Effective Hamiltonian for multiple-quantum nutation of spins 1 and 3/2

1. Premises and conventions

I consider one spin I = 1 or I = 3/2 in a static field B₀ along z, with no coupling to other spins and no relaxation. I divide every Hamiltonian by ħ, so energies are angular frequencies and states evolve with exp(−iHt). The states |m⟩ are eigenstates of Iz, with phases such that

⟨m+1|Ix|m⟩ = ½√[I(I+1) − m(m+1)].   (1)

I take the Larmor frequency ω₀ = −γB₀, where γ is the gyromagnetic ratio, to be much larger in magnitude than the quadrupole coupling and the radio-frequency (rf) amplitude. On this premise I keep the part of the quadrupole interaction that commutes with Iz and the co-rotating component of the rf field. In the frame rotating about z at the carrier frequency ω, signed like ω₀, the Hamiltonian during a rectangular pulse is

H(φ) = ΔIz + q[Iz² − I(I+1)/3] + ω₁(Ix cos φ + Iy sin φ).   (2)

Here Δ = ω₀ − ω is the offset, ω₁ > 0 the rf amplitude and φ the rf phase. For an axially symmetric electric field gradient whose axis makes an angle θ with B₀,

q = 3πCQ(3cos²θ − 1)/[4I(2I − 1)].   (3)

The coupling constant CQ, in hertz, is the product of the elementary charge, the nuclear quadrupole moment and the principal field gradient, divided by Planck's constant.

Without rf, the transition between m+1 and m lies at Δ + q(2m+1). For I = 1 the two lines are therefore at Δ ± ωQ, with ωQ = q. For I = 3/2 the central line is at Δ and the satellites are at Δ ± Q, with Q = 2q.

For both spins the quadrupole term has two distinct eigenvalues. One belongs to the outer pair |+I⟩, |−I⟩ and the other to the remaining, inner states. I call the gap G, so that G = ωQ for I = 1 and G = Q for I = 3/2. I take G > 0 and put the zero of energy at the inner eigenvalue. Weak irradiation near the centre of the spectrum means

ε = max(ω₁, |Δ|)/G ≪ 1.

The outer states differ in m by p = 2I. I write sx, sy, sz for half the Pauli matrices in the basis (|+I⟩, |−I⟩). With the levels numbered downward from m = I, these are the fictitious spin-½ operators Ix(13), Iy(13), Iz(13) for I = 1 and Ix(14), Iy(14), Iz(14) for I = 3/2. Within the outer pair, Iz = p sz.

2. The rf phase

A rotation about z leaves the first two terms of (2) unchanged, so

H(φ) = exp(−iφIz) H(0) exp(iφIz).

This rotation does not mix outer with inner states. I can therefore work at φ = 0 and rotate the result afterwards. On the outer pair the rotation is exp(−ipφsz), which leaves sz unchanged and sends

sx → sx cos pφ + sy sin pφ.   (4)

The pair thus responds to the phase pφ.

3. Eliminating the inner states

I list the outer states first and write block matrices row by row. Then H(0) = H₀ + Vd + Vo, with

H₀ = [[G, 0], [0, 0]],   Vd = [[A, 0], [0, M]],   Vo = [[0, K], [K†, 0]].

A is the offset term within the outer pair, M contains the offset and rf terms within the inner states, and K is the rf coupling between the two sets. A scalar in a block stands for that multiple of the unit matrix.

I remove the coupling by a unitary transformation,

H′ = exp(S) H(0) exp(−S) = H(0) + [S, H(0)] + ½[S, [S, H(0)]] + …,

where S = S₁ + S₂ + … and Sₙ = [[0, Xₙ], [−Xₙ†, 0]] is of order εⁿ. Block multiplication gives

[Sₙ, H₀] = −G [[0, Xₙ], [Xₙ†, 0]],   (5)

so a suitable Xₙ cancels any Hermitian off-diagonal term of order n. A commutator with Sₙ turns block-diagonal matrices into off-diagonal ones and the reverse, which lets me sort the terms.

The first-order terms are Vd + Vo + [S₁, H₀]. I require [S₁, H₀] = −Vo. By (5) this gives X₁ = K/G and leaves Vd.

The second-order terms are

[S₂, H₀] + [S₁, Vd] + [S₁, Vo] + ½[S₁, [S₁, H₀]].

The last two are block-diagonal and add to ½[S₁, Vo]. The first two are off-diagonal, and I require them to cancel. The upper right block of [S₁, Vd] is X₁M − AX₁, so

X₂ = (KM − AK)/G².

The block-diagonal terms of third order are

[S₂, Vo] + ½[S₁, [S₁, Vd]] + ½[S₁, [S₂, H₀]] + ½[S₂, [S₁, H₀]].

The middle two cancel because [S₂, H₀] = −[S₁, Vd], and the last equals −½[S₂, Vo]. This leaves ½[S₂, Vo]. The off-diagonal terms of third order are removed by S₃, which adds nothing to the diagonal blocks at this order.

The outer block of [Sₙ, Vo] is XₙK† + KXₙ†. Inserting X₁ and X₂, I obtain the outer block of H′:

Heff = G + A + KK†/G + [KMK† − ½(AKK† + KK†A)]/G² + O(ε⁴G).   (6)

4. Spin 1: the double-quantum transition

The inner state is |0⟩. From (1), K is the column (ω₁/√2)(1, 1)ᵀ, while A = 2Δsz and M = 0. Hence

KK† = ω₁²(½ + sx).

Since sz and sx anticommute, AKK† + KK†A = 2Δω₁²sz. Equation (6) becomes

Heff = ωQ + ω₁²/(2ωQ) + (ω₁²/ωQ)sx + 2Δ[1 − ω₁²/(2ωQ²)]sz.

The scalar terms give both outer states the same phase factor, so they drop out of the populations and the coherence of the pair. I omit them, keep the leading term in the coefficient of each operator, and restore the phase with (4):

Heff = (ω₁²/ωQ)[Ix(13) cos 2φ + Iy(13) sin 2φ] + 2Δ Iz(13).   (7)

5. Spin 3/2: the triple-quantum transition

I order the inner states as (|+½⟩, |−½⟩). Equation (1) gives the rf element √3ω₁/2 between each outer state and its inner neighbour, and ω₁ between the two inner states. Using the same 2 × 2 matrices in each block,

K = √3ω₁/2,   A = 3Δsz,   M = Δsz + 2ω₁sx.

Now KK† = 3ω₁²/4 is a scalar, so the second order shifts the outer states without connecting them. The third-order term of (6) is

(3ω₁²/(4Q²))(M − A) = (3ω₁²/(2Q²))(ω₁sx − Δsz).

Collecting terms,

Heff = Q + 3ω₁²/(4Q) + (3ω₁³/(2Q²))sx + 3Δ[1 − ω₁²/(2Q²)]sz.

The same steps that led to (7) now give

Heff = (3ω₁³/(2Q²))[Ix(14) cos 3φ + Iy(14) sin 3φ] + 3Δ Iz(14).   (8)

For both spins the correction omitted from the offset term has the relative size ω₁²/(2G²).

6. The nutation

Equations (7) and (8) share the form

Heff = Ω(sx cos pφ + sy sin pφ) + pΔsz,

with Ω = ω₁²/ωQ for p = 2 and Ω = 3ω₁³/(2Q²) for p = 3. Apart from scalars, the omitted terms are of order ε⁴G and ε²|Δ|, and exp(S) = 1 + O(ε). This Hamiltonian therefore gives the amplitudes of the original outer states at time t up to a common phase and corrections of order ε, ε⁴Gt and ε²|Δ|t. These are small as long as ε⁴Gt ≪ 1 and ε²|Δ|t ≪ 1.

The square of Heff is Λ²/4, where Λ = √(Ω² + p²Δ²). Therefore

exp(−iHeff t) = cos(Λt/2) − (2i/Λ)Heff sin(Λt/2),

and the probability of passing from |+I⟩ to |−I⟩ is

P(t) = (Ω²/Λ²) sin²(Λt/2).   (9)

Its maximum falls from 1 on resonance to ½ at |Δ| = Ω/p.

At Δ = 0 the same propagator turns a population difference of the pair into

sz → sz cos Ωt + (sx sin pφ − sy cos pφ) sin Ωt.

A pulse with Ωt = π/2 thus converts it into p-quantum coherence, and one with Ωt = π inverts it.

7. A check in closed form

At Δ = 0 and φ = 0 the Hamiltonian is unchanged by m → −m, so it separates into even and odd blocks. The combinations |±⟩ = (|+I⟩ ± |−I⟩)/√2 are eigenstates of sx with eigenvalues ±½. The splitting Ω′ of the two levels that grow out of them must therefore reduce to Ω for small ω₁.

For I = 1 the odd state is uncoupled and has energy G. The even state and |0⟩ form the block [[G, ω₁], [ω₁, 0]], with eigenvalues (G ± W)/2, where W = √(G² + 4ω₁²). Hence

Ω′ = (W − G)/2 = ω₁²/G − ω₁⁴/G³ + …,   (10)

in agreement with (7).

For I = 3/2 the even and odd blocks are [[G, √3ω₁/2], [√3ω₁/2, ±ω₁]]. Their upper eigenvalues are ½[G ± ω₁ + √(G² ∓ 2Gω₁ + 4ω₁²)], and the difference is

Ω′ = ω₁ + ½√(G² − 2Gω₁ + 4ω₁²) − ½√(G² + 2Gω₁ + 4ω₁²)
   = 3ω₁³/(2G²) − 15ω₁⁵/(8G⁴) + …,

in agreement with (8).

For I = 1 the blocks also give the full motion. The even state has weight κ = (1 − G/W)/2 in the lower eigenvector of its block and 1 − κ in the upper one. Measured from the odd level, these eigenvectors have energies −(G + Ω′) and Ω′. Starting from |+1⟩ = (|+⟩ + |−⟩)/√2 and projecting on |−1⟩, I find

P′(t) = ¼|(1 − κ)exp(−iΩ′t) + κ exp(i(G + Ω′)t) − 1|².   (11)

Half of the initial population is in the even block, where the two-level Rabi formula gives a transfer (4ω₁²/W²) sin²(Wt/2) to |0⟩. The population of the inner state is therefore

P₀(t) = (2ω₁²/W²) sin²(Wt/2) ≤ 2ω₁²/W².   (12)

8. Illustration: a deuteron in a model hydrate crystal

I model one deuteron (I = 1) of a D₂O molecule in a hydrate crystal as a static, isolated spin with an axial field gradient along its O–D bond. The coupling constant CQ = 200 kHz is an assumed parameter, so the results belong to this model and not to a particular hydrate. I set the bond at θ = π/6 to the field and the rf amplitude at ω₁/2π = 15 kHz.

By (3), the two lines lie at ±93.75 kHz from the centre, so ω₁/ωQ = 0.160. Equation (7) gives a double-quantum nutation frequency Ω/2π = 2.40 kHz. On resonance, a pulse of 0.104 ms creates double-quantum coherence, and one of 0.208 ms inverts the outer pair.

The closed form (10) gives Ω′/2π = 2.34 kHz, which is lower by 2.4 percent. At the end of the inverting pulse, where (9) predicts complete transfer, (11) gives P′ = 0.952. By (12), the population of |0⟩ does not exceed 0.0464 at any time during the pulse.

How strong can the rf field be before the effective Hamiltonian misjudges the nutation frequency? For both spins at Δ = 0, I plot Ω from (7) and (8) and the closed forms Ω′ against ω₁/G on logarithmic axes: at weak rf the closed forms follow the straight lines of slope 2 for I = 1 and slope 3 for I = 3/2, and they fall increasingly below them as ω₁ approaches G. The vertical line marks the model deuteron at ω₁/G = 0.160, where the two curves for I = 1 still differ by only 2.4 percent.

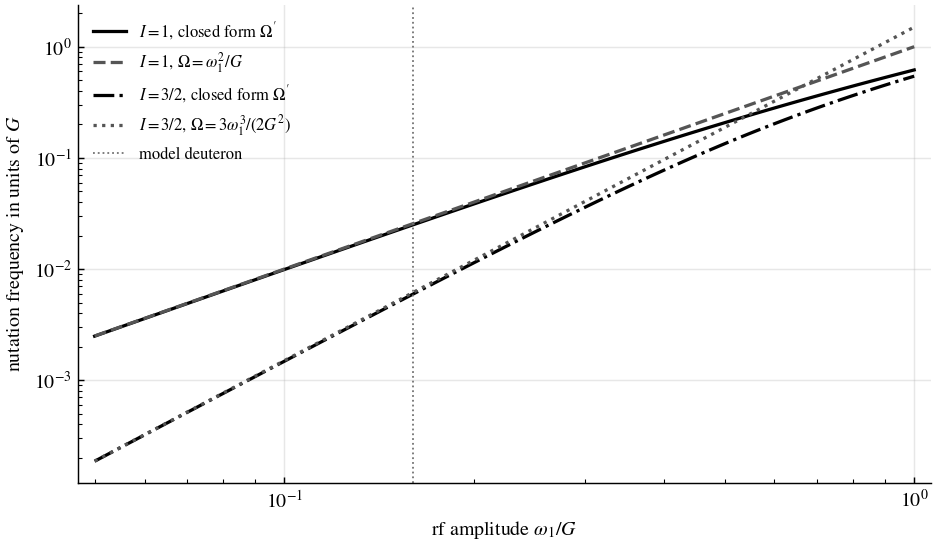

Moving the carrier by |Δ|/2π = 1.20 kHz halves the maximum transfer in (9). The effective Hamiltonian then gives a nutation frequency Λ/2π = 3.39 kHz, and diagonalising the full three-level Hamiltonian (2) gives a splitting of 3.33 kHz between the two upper levels.